For a point nucleus, an s1/2 bound state of the first-order Douglas-Kroll-Hess (DKH1) Hamiltonian behaves as r^(μ−1) at small r. The exponent solves a transcendental equation in Zα. The deficit 1 − μ is linear in a small Zα, whereas it is quadratic for the Dirac equation. Beyond a critical charge the energy has no lower bound.

1. On "point nucleus": what is assumed

One electron moves in the potential V = −γ/r of a fixed point charge. Here γ = Zα > 0, α is the fine-structure constant, and Z is treated as a continuous parameter. The units are ħ = mₑ = c = 1, so lengths are measured in ħ/(mₑc), momenta in mₑc and energies in mₑc². The eigenvalue W includes the rest energy.

A momentum has magnitude p and unit direction n. A prime marks a quantity taken at a second momentum p′n′; it does not denote a derivative. Position and momentum wave functions are related by

ψ = (2π)^(−3/2) ∫ exp(i p r n·r̂) φ d³p,

where r̂ is the direction of the position. The Fourier integral of 1/r at wave number k is 4π/k², so V acts on φ as an integral operator with the kernel

−γ/(2π² |p n − p′n′|²).   (1)

Admissible states are normalisable and have finite kinetic energy. The exponent is derived under one further premise, a power-law tail in momentum, stated in comment 4. The energy bounds of comments 11 and 12 do not use that premise.

2. On "first-order": first order in what?

The Dirac Hamiltonian is H = pN + β + V. In 2 × 2 blocks, β has the diagonal blocks 1 and −1, and N has σ·n in both off-diagonal blocks, σ being the Pauli matrices. Thus N² = β² = 1 and Nβ = −βN. It follows that βN is anti-Hermitian with square −1, so

U = cos θ + βN sin θ, with tan 2θ = p and 0 ≤ θ < π/4,

is unitary. This is the free-particle Foldy-Wouthuysen transformation. Since βN anticommutes with both N and β, moving U through the free Hamiltonian turns it into U†:

U(pN + β)U† = (pN + β)(cos 2θ − βN sin 2θ)
= N(p cos 2θ − sin 2θ) + β(cos 2θ + p sin 2θ) = βE,

where E = √(1 + p²), cos 2θ = 1/E and sin 2θ = p/E.

The transformed potential UVU† still has off-diagonal blocks. The DKH1 Hamiltonian H₁ is defined as the upper diagonal block of UHU†. To write it out, put

A = cos θ = √[(E + 1)/(2E)],  B = sin θ = √[(E − 1)/(2E)].

U† maps the four-component function (φ, 0) to (Aφ, B σ·n φ). Taking matrix elements of V between such functions gives

H₁ = E + A V A + B (σ·n) V (σ·n) B.   (2)

"First order" therefore counts powers of V. No expansion in p has been made. As p → ∞, E/p tends to 1, and both A and B tend to 1/√2.

3. On "s1/2": why two angular momenta appear

Put z = (p² + p′²)/(2pp′) and t = n·n′, so that |p n − p′n′|² = 2pp′(z − t). By the Funk-Hecke theorem, a kernel that depends on the directions through t leaves each spherical harmonic Y of degree l unchanged up to a factor:

∫ Y(n′)/(z − t) dΩ′ = 4π Qₗ(z) Y(n),

Qₗ(z) = ½ ∫ Pₗ(t)/(z − t) dt, with t from −1 to 1.

The Legendre polynomials P₀ = 1 and P₁ = t give

Q₀ = ½ ln[(z + 1)/(z − 1)],  Q₁ = zQ₀ − 1.

Let the kernel (1) act on [f(p)/p] Y(n). The volume element supplies p′², the function supplies 1/p′, and the denominator supplies 1/(2pp′). The result is again of the form (1/p) Y(n) times a radial function, namely

−(γ/π) ∫ Qₗ(z) f(p′) dp′.   (3)

Integrals over p or p′ run from 0 to ∞ throughout.

An s1/2 state is φ = [f(p)/p] χ/√(4π), with a constant unit spinor χ and ∫ f² dp = 1. In the term AVA of (2), V acts on a function with l = 0. In the last term it acts on σ·n χ, which is linear in the components of n and so has l = 1. The outer factor σ·n then restores χ, because (σ·n)² = 1. The eigenvalue equation becomes

(E − W) f(p) = (γ/π) ∫ [AA′Q₀(z) + BB′Q₁(z)] f(p′) dp′.   (4)

The kernel is real and symmetric, so f may be taken real.

4. On "behaves as": how a limit replaces the integral equation

The premise on the tail is that f is bounded and that

p^(μ+1) f(p) → C ≠ 0 as p → ∞, with a real μ between −1 and 1.   (5)

Then |f| is at most a constant times p^(−μ−1) for all p.

Multiply (4) by p^μ. The left side tends to C, since (E − W)/p → 1. On the right substitute p′ = xp. Then z = (x + 1/x)/2 no longer depends on p, and the right side reads

(γ/π) ∫ [AA′Q₀ + BB′Q₁] (xp)^(μ+1) f(xp) x^(−μ−1) dx.

At each fixed x, the products AA′ and BB′ tend to ½, and (xp)^(μ+1) f(xp) tends to C. The integrand is bounded by a constant times (Q₀ + Q₁) x^(−μ−1), which comment 5 shows to be positive and integrable for |μ| < 1. The dominated convergence theorem allows the limit to be taken under the integral. After division by C,

γ F(μ) = 1, with F = (M₀ + M₁)/2,   (6)

Mₗ(μ) = (1/π) ∫ Qₗ x^(−μ−1) dx, with x from 0 to ∞.

The eigenvalue W has dropped out. All s1/2 bound states that satisfy (5) obey the same equation for μ, whatever their principal quantum number.

5. On "transcendental equation": the two integrals

Put x = exp(u), so that z = cosh u and x^(−μ−1) dx = exp(−μu) du. The logarithmic series gives

Q₀ = ln coth(|u|/2) = 2 Σ exp[−(2k + 1)|u|]/(2k + 1), with k = 0, 1, 2, …

Multiplying by cosh u shifts each exponent up and down by one unit. The constant term is 1 and cancels the −1 in Q₁. Each remaining exponential receives two contributions, 1/(2k − 1) and 1/(2k + 1), so

Q₁ = Σ [4k/(4k² − 1)] exp(−2k|u|), with k = 1, 2, 3, …

All terms are positive. Hence both functions are positive, and both series may be integrated term by term. Over the whole u axis, exp(−a|u| − μu) integrates to 2a/(a² − μ²), provided a > |μ|. The smallest a is 1, which is the source of the condition |μ| < 1.

For l = 0, the partial-fraction expansion of the tangent gives

πM₀ = 4 Σ 1/[(2k + 1)² − μ²] = π tan(πμ/2)/μ.

For l = 1,

πM₁ = Σ 16k²/[(4k² − 1)(4k² − μ²)]
= [4/(1 − μ²)] Σ [1/(4k² − 1) − μ²/(4k² − μ²)].

The first sum in the last line telescopes to ½. By the partial-fraction expansion of the cotangent, the second equals ½ − (πμ/4) cot(πμ/2). The halves cancel, leaving

M₀ = tan(πμ/2)/μ,  M₁ = μ cot(πμ/2)/(1 − μ²).   (7)

Equation (6) is therefore

(Zα/2) [tan(πμ/2)/μ + μ cot(πμ/2)/(1 − μ²)] = 1.   (8)

6. On "the exponent": which root, and whether there is one

Write q(u) = Q₀ + Q₁ at z = cosh u. This function is positive and even, so

F(μ) = (1/π) ∫ q(u) cosh(μu) du, with u from 0 to ∞.   (9)

F is thus even in μ and strictly increasing for 0 ≤ μ < 1. By (7) it diverges as μ → 1, and at μ = 0 it has the value (π/2 + 2/π)/2. Define

γc = 1/F(0) = 2/(π/2 + 2/π).   (10)

For 0 < γ < γc, equation (8) has one pair of roots ±μ between −1 and 1. The two merge at zero when γ = γc. For larger γ the interval contains no root.

The kinetic energy decides between the two signs. At large p, the integrand of ∫ E f² dp behaves as C² p^(−2μ−1), which is integrable for μ > 0 and not for μ ≤ 0. The admissible root is the positive one. It falls steadily from 1 to 0 as γ rises from 0 to γc.

The same counting shows that the mean of p² is finite for μ > ½ and infinite for μ ≤ ½. From (7), M₀(½) = 2 and M₁(½) = 2/3, so F(½) = 4/3. The mean of p² therefore diverges from γ = 3/4 onward, while the kinetic energy is still finite.

7. On "at small r": from the tail to the origin

The angular average of the plane wave is sin(pr)/(pr). Hence ψ = R(r) χ/√(4π), with

R(r) = √(2/π) (1/r) ∫ f(p) sin(pr) dp.

Substitute y = pr and multiply by r^(1−μ). The integrand becomes (y/r)^(μ+1) f(y/r) y^(−μ−1) sin y. It is bounded by a constant times y^(−μ−1) |sin y|, which is integrable for 0 < μ < 1. Dominated convergence applies again, now for r → 0. The Mellin transform of the sine gives

∫ y^(−μ−1) sin y dy = Γ(1 − μ) sin(πμ/2)/μ, with y from 0 to ∞,

where Γ is the gamma function. Therefore

R(r) ~ C √(2/π) [Γ(1 − μ) sin(πμ/2)/μ] r^(μ−1) as r → 0.   (11)

The coefficient does not vanish, so ψ diverges at the nucleus for every γ between 0 and γc.

Transforming back to four components with U† does not alter the exponent. The upper component then has the radial function Af in place of f. Its tail differs from (5) by the constant factor 1/√2, and (11) gives the same power of r.

8. On "linear in a small Zα"

Let δ = 1 − μ. As γ → 0, equation (6) requires F → ∞, so δ → 0. With tan(πμ/2) = cot(πδ/2), the functions (7) become

M₀ = cot(πδ/2)/(1 − δ) = 2/(πδ) + 2/π + O(δ),

M₁ = (1 − δ) tan(πδ/2)/[δ(2 − δ)] = π/4 + O(δ).

Thus F = 1/(πδ) + 1/π + π/8 + O(δ). Multiplying γF = 1 by δ gives

δ = γ/π + (1/π + π/8) γδ + O(γδ²).

Inserting δ = γ/π + O(γ²) on the right yields

1 − μ = Zα/π + (1/π² + 1/8)(Zα)² + O((Zα)³).   (12)

The linear term comes from the pole of M₀ at μ = 1.

9. On "quadratic for the Dirac equation": the same integrals suffice

Take the untransformed Dirac spinor with upper component [a(p)/p] χ/√(4π) and lower component [b(p)/p] σ·n χ/√(4π). By (3), the Dirac equation is the pair

(1 − W) a + p b = (γ/π) ∫ Q₀ a′ dp′,

−(1 + W) b + p a = (γ/π) ∫ Q₁ b′ dp′.

Let a and b have tails of the form (5) with a common exponent and coefficients C₀ and C₁. The limit taken in comment 4 gives

C₁ = γM₀C₀,  C₀ = γM₁C₁.   (13)

A nonzero solution requires γ²M₀M₁ = 1. In the product of the functions (7) the tangent cancels the cotangent, so M₀M₁ = 1/(1 − μ²). For 0 < γ < 1 the positive root is the Dirac exponent

μD = √(1 − γ²),  1 − μD = (Zα)²/2 + O((Zα)⁴).   (14)

The two conditions can now be set side by side. DKH1 equates 1/γ to the arithmetic mean of M₀ and M₁, and the Dirac equation equates it to their geometric mean.

The difference Q₀ − Q₁ is half the integral of (1 − t)/(z − t), which is positive, so M₀ > M₁. The arithmetic mean is then strictly the larger one. At the DKH1 root this says 1/γ > 1/√(1 − μ²), that is,

μ < μD for 0 < γ < γc.

The DKH1 function is the more singular of the two throughout this range.

The DKH1 exponent, the positive root of (8), is compared with the Dirac exponent (14) in the figure, for couplings up to γc = 0.9060. The DKH1 curve leaves μ = 1 along the straight line 1 − γ/π and falls to zero at γc, whereas the Dirac curve starts horizontally and is still at 0.423 there. The vertical line marks Z = 79, the case worked out in comment 13.

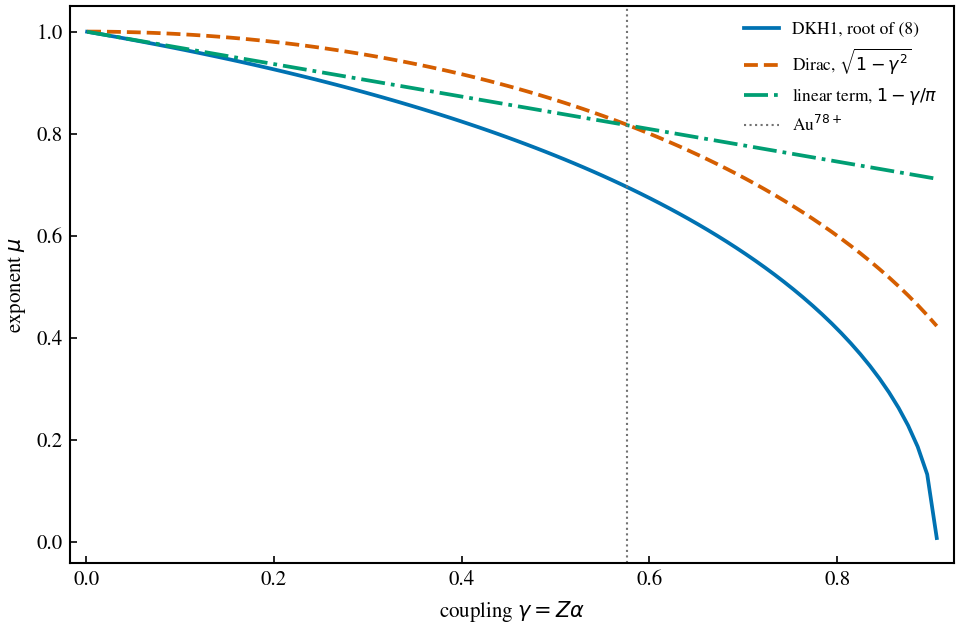

10. On "whereas": why a second-order term changes the leading order

At large p the transformation U turns the tail coefficients into C₊ = (C₁ + C₀)/√2 for the upper block and C₋ = (C₁ − C₀)/√2 for the lower block. Put G = (M₀ − M₁)/2. The sum and the difference of the equations (13) are

(1 − γF) C₊ + γG C₋ = 0,

(1 + γF) C₋ − γG C₊ = 0.

The terms in G are the off-diagonal blocks of the potential. Eliminating C₋ puts the Dirac condition in the form

1 = γF − γ²G²/(1 + γF).   (15)

DKH1 omits the last term, which carries an explicit factor γ². But G = F − M₁ has the same pole at μ = 1 as F. At the DKH1 root, γF = 1 and γG = 1 − γM₁, so the omitted term equals (1 − γM₁)²/2. As γ → 0 it tends to ½ rather than to zero. The pole compensates the powers of γ, and this is why (12) and (14) differ already in their leading terms.

11. On "critical charge": the energy is bounded below up to γc

The disappearance of the root at γc does not by itself say anything about the energy. That requires an estimate of the expectation value of H₁. For a real, normalised f with finite kinetic energy it is

W[f] = ∫ E f² dp − (γ/π) ∬ (AA′Q₀ + BB′Q₁) f f′ dp dp′.

Compare it with the expression in which E, A and B take their large-p forms:

W₀[f] = ∫ p f² dp − (γ/2π) ∬ q f f′ dp dp′,

where q is taken at u = ln(p′/p).

One inequality, the Schur test, controls both expressions. For any positive function w(p), 2|f f′| ≤ f² w′/w + f′² w/w′. For a symmetric kernel K ≥ 0 it follows that

∬ K |f f′| dp dp′ ≤ ∫ f² [(1/w) ∫ K w′ dp′] dp.   (16)

First take K = γq/(2π) and w = 1/p. With p′ = xp, the square bracket is γF(0) p, so

W₀[f] ≥ (1 − γ/γc) ∫ p f² dp.   (17)

Next estimate W[f] − W₀[f]. In the kinetic part, 0 ≤ E − p ≤ 1. For the potential part, note that

π/4 − θ = ½ arctan(1/p) ≤ 1/(2p).

The products cos θ cos θ′ and sin θ sin θ′ both equal ½ at θ = θ′ = π/4, and their partial derivatives are at most 1 in magnitude. By the mean value theorem, AA′ and BB′ each differ from ½ by at most (1/p + 1/p′)/2. The two potential kernels therefore differ by at most

K = (γ/2π) q (1/p + 1/p′).

Use this K in (16) with w = p^(−1/2). The square bracket becomes the constant γ[F(−½) + F(½)] = 8γ/3. Hence

−8γ/3 ≤ W[f] − W₀[f] ≤ 1 + 8γ/3.   (18)

For γ ≤ γc, (17) makes W₀ non-negative, and (18) gives W[f] ≥ −8γ/3. The s1/2 energy is bounded below up to and including γc.

12. On "no lower bound": a family of states that collapses

Take f = 1/p for 1 < p < exp(L), and f = 0 elsewhere. Normalisation multiplies W₀ by a positive constant and does not affect its sign. In the variable ln p, the kinetic integral equals L, and the double integral runs over a square of side L with an integrand that depends on the difference u. Thus

W₀[f] = L [1 − (γ/π) ∫ (1 − u/L) q(u) du], with u from 0 to L.

As L → ∞, the square bracket tends to 1 − γ/γc, by (9) and monotone convergence. For γ > γc, some finite L therefore makes W₀ negative.

Fix that L, normalise f, and replace f(p) by λ^(−1/2) f(p/λ). This preserves the norm and contracts the state in position space by the factor λ. Since q depends on the ratio p′/p alone, both terms of W₀ are multiplied by λ. So W₀ → −∞ as λ → ∞, and by the upper bound in (18) W[f] → −∞ as well.

Together with comment 11, this shows that the s1/2 energy of H₁ is bounded below for γ ≤ γc and unbounded below for γ > γc. Collapse sets in beyond

Zα = 2/(π/2 + 2/π) = 0.9060, that is, Z = 124.2.

This is the coupling at which the root of (8) reaches zero. The Dirac exponent (14) reaches zero later, at Zα = 1.

13. The numbers for Au⁷⁸⁺ 1s

The ion has one electron and Z = 79, and its nucleus is modelled as a fixed point charge. Then γ = 0.5765, which is 0.636 times γc, so the energy is bounded below. The positive root of (8) is

μ = 0.6951,

where M₀ = 2.771 and M₁ = 0.6984. Their mean is 1/γ = 1.735, as (6) requires. Since γ < 3/4, the mean of p² is finite.

The tail premise can be checked on the 1s state by solving (4) with the full E, A and B. Use equal weights on a grid in ln p from −4 to 15.5 with step s = 0.5. At p′ = p, where the kernel is logarithmically singular, evaluate Q₀ and Q₁ at |u| = s/(2π). By Stirling's formula, this choice makes the trapezoidal rule reproduce the integral of ln|u|. Between ln p = 7.50 and 8.50, the lowest eigenvector gives a slope of ln f against ln p that corresponds to μ = 0.696. This agrees with the root of (8) to within one percent.

The DKH1 deficit is 1 − μ = 0.305. The linear term of (12) gives 0.184, and the first two terms give 0.259. The Dirac exponent is μD = 0.8171, with the deficit 1 − μD = 0.183, for which the leading term of (14) gives 0.166.

Near the nucleus the DKH1 1s function of Au⁷⁸⁺ thus diverges as r^(−0.305), and the upper Dirac component as r^(−0.183). In the limit of small r, each tenfold decrease of r multiplies the square of the DKH1 function by 4.07 and the square of the upper Dirac component by 2.32.